# Clausius virial equation for the pressure

## Statement

**Premises.** $N$ identical classical particles of mass $m$ move in a sphere of radius $a$ and volume $V$, whose hard, smooth wall reflects their centres elastically. The potential energy is $U=\sum_{i<j}u(r_{ij})$. The pair potential $u$ is bounded below and differentiable for $r>0$, and both $u$ and $ru'$ decay at large $r$ at least as fast as $r^{-s}$ for some $s>3$. Angle brackets denote canonical averages at temperature $T$. Further, $k$ is Boltzmann's constant, $\beta=1/kT$ and $\rho=N/V$.

**Sign convention.** The vector $\mathbf r_{ij}=\mathbf r_i-\mathbf r_j$ points from $j$ to $i$ and has length $r_{ij}$. The force $\mathbf f_{ij}$ is the force **on $i$ due to $j$**:

$$\mathbf f_{ij}=-\nabla_i u(r_{ij})=-u'(r_{ij})\frac{\mathbf r_{ij}}{r_{ij}}=-\mathbf f_{ji}.\tag{1}$$

**Result.** The pressure obeys the virial equation

$$PV=NkT+\frac13\Big\langle\sum_{i<j}\mathbf r_{ij}\cdot\mathbf f_{ij}\Big\rangle .\tag{2}$$

For a homogeneous, isotropic fluid in the thermodynamic limit, with radial distribution function $g(r)$, this becomes

$$P=\rho kT-\frac{2\pi}{3}\rho^2\int_0^\infty r^3u'(r)\,g(r)\,dr .\tag{3}$$

At low density $P=\rho kT\,[1+B_2\rho+O(\rho^2)]$, with the second virial coefficient

$$B_2=-2\pi\int_0^\infty\varphi(r)\,r^2\,dr,\qquad \varphi(r)=e^{-\beta u(r)}-1 .\tag{4}$$

**Worked setting.** Methane gas at 300 K and 10 bar is represented by a Lennard-Jones model,

$$u(r)=4\varepsilon\left[(\sigma/r)^{12}-(\sigma/r)^6\right],\tag{5}$$

with the assumed parameters $\varepsilon/k$ = 150 K and $\sigma$ = 0.37 nm. The equation of state is truncated after the $B_2$ term. All numbers below belong to this truncated model.

## A wrong attempt

**The derivation in this section is wrong.** It contains one sign slip, and the results that inherit the slip carry the superscript w. The slip is confined to the evaluation of the pressure: the configurations are drawn from the correct canonical distribution.

Let $\mathbf F_i$ be the total force on particle $i$ from the other particles. Boundedness of $\sum_i\mathbf r_i\cdot\mathbf p_i$, where $\mathbf p_i$ is the momentum, gives the balance

$$3PV=3NkT+\Big\langle\sum_i\mathbf r_i\cdot\mathbf F_i\Big\rangle .\tag{W1}$$

Newton's third law collects the sum into pairs:

$$\sum_i\mathbf r_i\cdot\mathbf F_i=\sum_{i<j}\mathbf r_{ij}\cdot\mathbf f_{ij}.\tag{W2}$$

The pair force is taken as minus the gradient of the pair energy:

$$\mathbf f_{ij}=-\nabla_j u(r_{ij})=+u'(r_{ij})\frac{\mathbf r_{ij}}{r_{ij}}.\tag{W3}$$

Inserting (W3) into (W2) and (W1) gives

$$P^{\rm w}V=NkT+\frac13\Big\langle\sum_{i<j}r_{ij}\,u'(r_{ij})\Big\rangle ,\tag{W4}$$

or, for the homogeneous fluid,

$$P^{\rm w}=\rho kT+\frac{2\pi}{3}\rho^2\int_0^\infty r^3u'(r)\,g(r)\,dr .\tag{W5}$$

With the low-density limit $g=e^{-\beta u}$ and an integration by parts,

$$B_2^{\rm w}=\frac{2\pi\beta}{3}\int_0^\infty r^3u'e^{-\beta u}\,dr=+2\pi\int_0^\infty\varphi\,r^2\,dr .\tag{W6}$$

For the methane model the **wrong answer** is a molar coefficient $N_AB_2^{\rm w}$ = +40.1 cm³/mol, where $N_A$ is Avogadro's constant. It puts the pressure above that of an ideal gas of the same density and temperature.

## The symptom

**According to the attempt, repulsion lowers the pressure, which contradicts the partition function.** To show this, take the purely repulsive potential $u=\varepsilon(\sigma/r)^n$ with $\varepsilon>0$ and $n>3$. Since $ru'=-nu$, equation (W4) gives

$$P^{\rm w}V=NkT-\frac n3\langle U\rangle<NkT .\tag{6}$$

The pressure of this system can be found without any force vector, from $P=kT\,\partial\ln Q/\partial V$ with the configuration integral $Q=\int e^{-\beta U}d^{3N}r$. Substitute $\mathbf r_i=V^{1/3}\mathbf s_i$, so that the region of integration no longer depends on $V$. Then $U=V^{-n/3}U_1$, where $U_1$ depends on the $\mathbf s_i$ and not on $V$, and

$$Q=V^N\int\exp\!\left(-\beta V^{-n/3}U_1\right)d^{3N}s .$$

Differentiation gives

$$PV=NkT+\frac n3\langle U\rangle>NkT .\tag{7}$$

The interaction terms of (6) and (7) have equal magnitudes and opposite signs, so the fault is a sign and no missing factor.

The same symptom appears in the second virial coefficient. For this potential the substitution $t=\beta\varepsilon(\sigma/r)^n$ in the first integral of (W6) gives

$$B_2^{\rm w}=-\frac{2\pi}{3}\sigma^3(\beta\varepsilon)^{3/n}\,\Gamma\!\left(1-\frac3n\right).\tag{8}$$

As $n\to\infty$ the particles become hard spheres of diameter $\sigma$, and (8) tends to $-2\pi\sigma^3/3$. The attempt thus assigns a negative excluded volume to hard spheres.

## The faulty line

**The fault is in (W3): that expression is the force on $j$, whereas (W2) requires the force on $i$.** From $r_{ij}=|\mathbf r_i-\mathbf r_j|$ it follows that

$$\nabla_i r_{ij}=\frac{\mathbf r_{ij}}{r_{ij}},\qquad \nabla_j r_{ij}=-\frac{\mathbf r_{ij}}{r_{ij}},$$

so $-\nabla_ju$ is $\mathbf f_{ji}$. The attempt has summed $\mathbf r_{ij}\cdot\mathbf f_{ji}$ in place of $\mathbf r_{ij}\cdot\mathbf f_{ij}$. The four possible pairings are:

| Separation vector | Force acting on | Scalar product | Valid in (2) |
|---|---|---|---|
| $\mathbf r_i-\mathbf r_j$ | $i$ | $-ru'(r)$ | yes |
| $\mathbf r_j-\mathbf r_i$ | $j$ | $-ru'(r)$ | yes |
| $\mathbf r_i-\mathbf r_j$ | $j$ | $+ru'(r)$ | no |
| $\mathbf r_j-\mathbf r_i$ | $i$ | $+ru'(r)$ | no |

The force must act on the particle whose position enters the separation vector with the plus sign.

One configuration suffices to expose the slip. Put $j$ at the origin and $i$ on the positive $x$ axis, at a distance $d$ where $u'(d)<0$. Particle $i$ is pushed towards larger $x$, so $\sum\mathbf r\cdot\mathbf F=-d\,u'(d)>0$, while (W3) gives a negative value. A check of Newton's third law does not expose it, because (W3) is also antisymmetric in $i$ and $j$.

## The mended derivation

**1. The bounded quantity.** Place the origin at the centre of the container and define $G=\sum_i\mathbf r_i\cdot\mathbf p_i$. With the kinetic energy $K=\frac12\sum_i p_i^2/m$, the Cauchy–Schwarz inequality gives

$$|G|\le a\sqrt{2mNK}.$$

The total energy is conserved and $U$ is bounded below, so $K$ and $G$ are bounded along each trajectory. The time average of $dG/dt$ over a duration $\tau$ is $[G(\tau)-G(0)]/\tau$, which therefore tends to zero as $\tau\to\infty$.

**2. The balance.** Newton's equations give

$$\frac{dG}{dt}=\sum_i\frac{p_i^2}{m}+\sum_i\mathbf r_i\cdot\mathbf F_i+\sum_i\mathbf r_i\cdot\mathbf F_i^{\rm wall},$$

where the wall forces are the impulses of the reflections. Average this over time and then over canonically distributed initial states. The bound on $G$ has a finite canonical average, so the left side vanishes. The canonical distribution is stationary under the motion, so each term on the right becomes its equilibrium average:

$$0=2\langle K\rangle+\Big\langle\sum_i\mathbf r_i\cdot\mathbf F_i\Big\rangle+\Big\langle\sum_i\mathbf r_i\cdot\mathbf F_i^{\rm wall}\Big\rangle .\tag{9}$$

**3. Kinetic and wall terms.** Equipartition gives $2\langle K\rangle=3NkT$. A wall element $dA$ with outward normal $\mathbf n$ exerts the mean force $-P\,\mathbf n\,dA$ on the gas, and $P$ is uniform over the wall by spherical symmetry. By the divergence theorem,

$$\Big\langle\sum_i\mathbf r_i\cdot\mathbf F_i^{\rm wall}\Big\rangle=-P\oint\mathbf r\cdot\mathbf n\,dA=-3PV .$$

Inserting both terms into (9) proves (W1).

**4. Pair term.** The force on $i$ is $\mathbf F_i=\sum_{j\ne i}\mathbf f_{ij}$, with $\mathbf f_{ij}$ from (1). Each pair occurs twice in the double sum, hence

$$\sum_i\mathbf r_i\cdot\mathbf F_i=\sum_{i<j}\left(\mathbf r_i\cdot\mathbf f_{ij}+\mathbf r_j\cdot\mathbf f_{ji}\right)=\sum_{i<j}\mathbf r_{ij}\cdot\mathbf f_{ij}=-\sum_{i<j}r_{ij}\,u'(r_{ij}).\tag{10}$$

Together with (W1) this proves (2). For the inverse-power potential the last sum equals $+nU$, so (2) reproduces (7) and the symptom is gone.

**5. Homogeneous fluid.** By the definition of $g$, the mean number of other particles at distances between $r$ and $r+dr$ from a given one is $4\pi r^2\rho g(r)\,dr$. Summing over the $N$ particles, with a factor $1/2$ to count each pair once, gives

$$\Big\langle\sum_{i<j}\mathbf r_{ij}\cdot\mathbf f_{ij}\Big\rangle=-2\pi N\rho\int_0^\infty r^3u'(r)\,g(r)\,dr .$$

Inserting this into (2) and dividing by $V$ gives (3).

**6. Low density.** The density expansion of the radial distribution function begins with $g=e^{-\beta u}[1+O(\rho)]$. Since $\varphi'=-\beta u'e^{-\beta u}$, the $\rho^2$ term of (3) yields

$$B_2=-\frac{2\pi\beta}{3}\int_0^\infty r^3u'e^{-\beta u}\,dr=\frac{2\pi}{3}\Big[r^3\varphi\Big]_0^\infty-2\pi\int_0^\infty\varphi\,r^2\,dr .\tag{11}$$

The boundary term vanishes at the origin because $\varphi$ is bounded, and at infinity because $\varphi$ decays at least as fast as $r^{-s}$ with $s>3$. This proves (4).

## Size of the error in the methane model

**The slip reverses the excess pressure $P-\rho kT$.** Adding (3) and (W5) gives $P^{\rm w}+P=2\rho kT$ at a given density and temperature. In the truncated equation of state, therefore,

$$P^{\rm w}-P=-2B_2\rho^2kT,\qquad \frac{P^{\rm w}-P}{P}=-\frac{2B_2\rho}{1+B_2\rho}.\tag{12}$$

To evaluate $B_2$ for the potential (5), put $x=r/\sigma$ and $q=4\beta\varepsilon$. Expand the factor $\exp(qx^{-6})$ in (4) in powers of $q$ and integrate term by term with $t=qx^{-12}$. The result is

$$B_2=-\frac{\pi\sigma^3}{6}\sum_{l=0}^\infty\frac{q^{(2l+1)/4}}{l!}\,\Gamma\!\left(\frac{2l-1}{4}\right).\tag{13}$$

At 300 K this gives $N_AB_2$ = −40.1 cm³/mol. With $\rho_0=P/kT$, the root of $P=\rho kT(1+B_2\rho)$ that tends to $\rho_0$ as $B_2\to0$ is

$$\rho=\frac{2\rho_0}{1+\sqrt{1+4B_2\rho_0}} .\tag{14}$$

At 10 bar the molar density is $\rho/N_A$ = 407.6 mol/m³, and $B_2\rho$ = −0.0163.

The table compares (3) with (W5) at this density, both with $g=e^{-\beta u}$. The integral is split at the potential minimum $r_m=2^{1/6}\sigma$, inside which the force is repulsive and outside which it is attractive.

| Quantity | Correct | Wrong |
|---|---|---|
| Kinetic term $\rho kT$ (bar) | 10.166 | 10.166 |
| Repulsive term, $r<r_m$ (bar) | +0.424 | -0.424 |
| Attractive term, $r>r_m$ (bar) | -0.590 | +0.590 |
| Pressure (bar) | 10.000 | 10.332 |
| Compressibility factor, pressure divided by $\rho kT$ | 0.9837 | 1.0163 |

Attraction outweighs repulsion in the model at this temperature, so the correct pressure lies below the ideal-gas value. The wrong pressure is too high by 0.332 bar, or 3.32 %. Both compressibility factors lie within 2 % of unity, so a comparison with the ideal-gas law at that tolerance passes both.

If the density is instead adjusted until the wrong formula reads 10 bar, it follows from (14) with $B_2$ replaced by $-B_2$. The molar density is then 394.7 mol/m³, which is too low by 3.17 %, and the true pressure of the model at that density is 9.69 bar.

By (12), the error at order $\rho^2$ vanishes where $B_2=0$. The series (13) has such a zero, the Boyle temperature, at $kT/\varepsilon$ = 3.418, or 513 K for the model. A low-density test at that temperature cannot detect the slip at order $\rho^2$. The repulsive test does detect it at each density and finite temperature, because (6) and (7) differ by $2n\langle U\rangle/3>0$.

The temperature is varied in the plot of $N_AB_2$ from (13) and of $N_AB_2^{\rm w}=-N_AB_2$, with $\varepsilon/k$ = 150 K and $\sigma$ = 0.37 nm held fixed. The two curves are mirror images about the ideal-gas value zero and cross at the Boyle temperature, 513 K. By (12), the attempt overestimates the pressure below this temperature, where attraction dominates, and underestimates it above, where repulsion dominates.

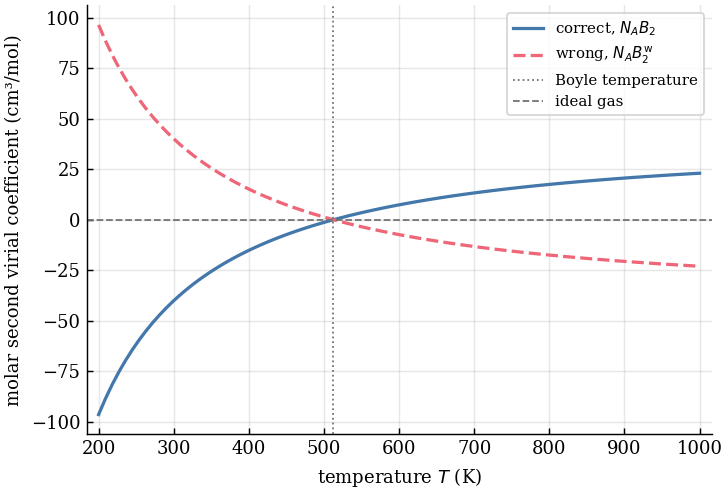

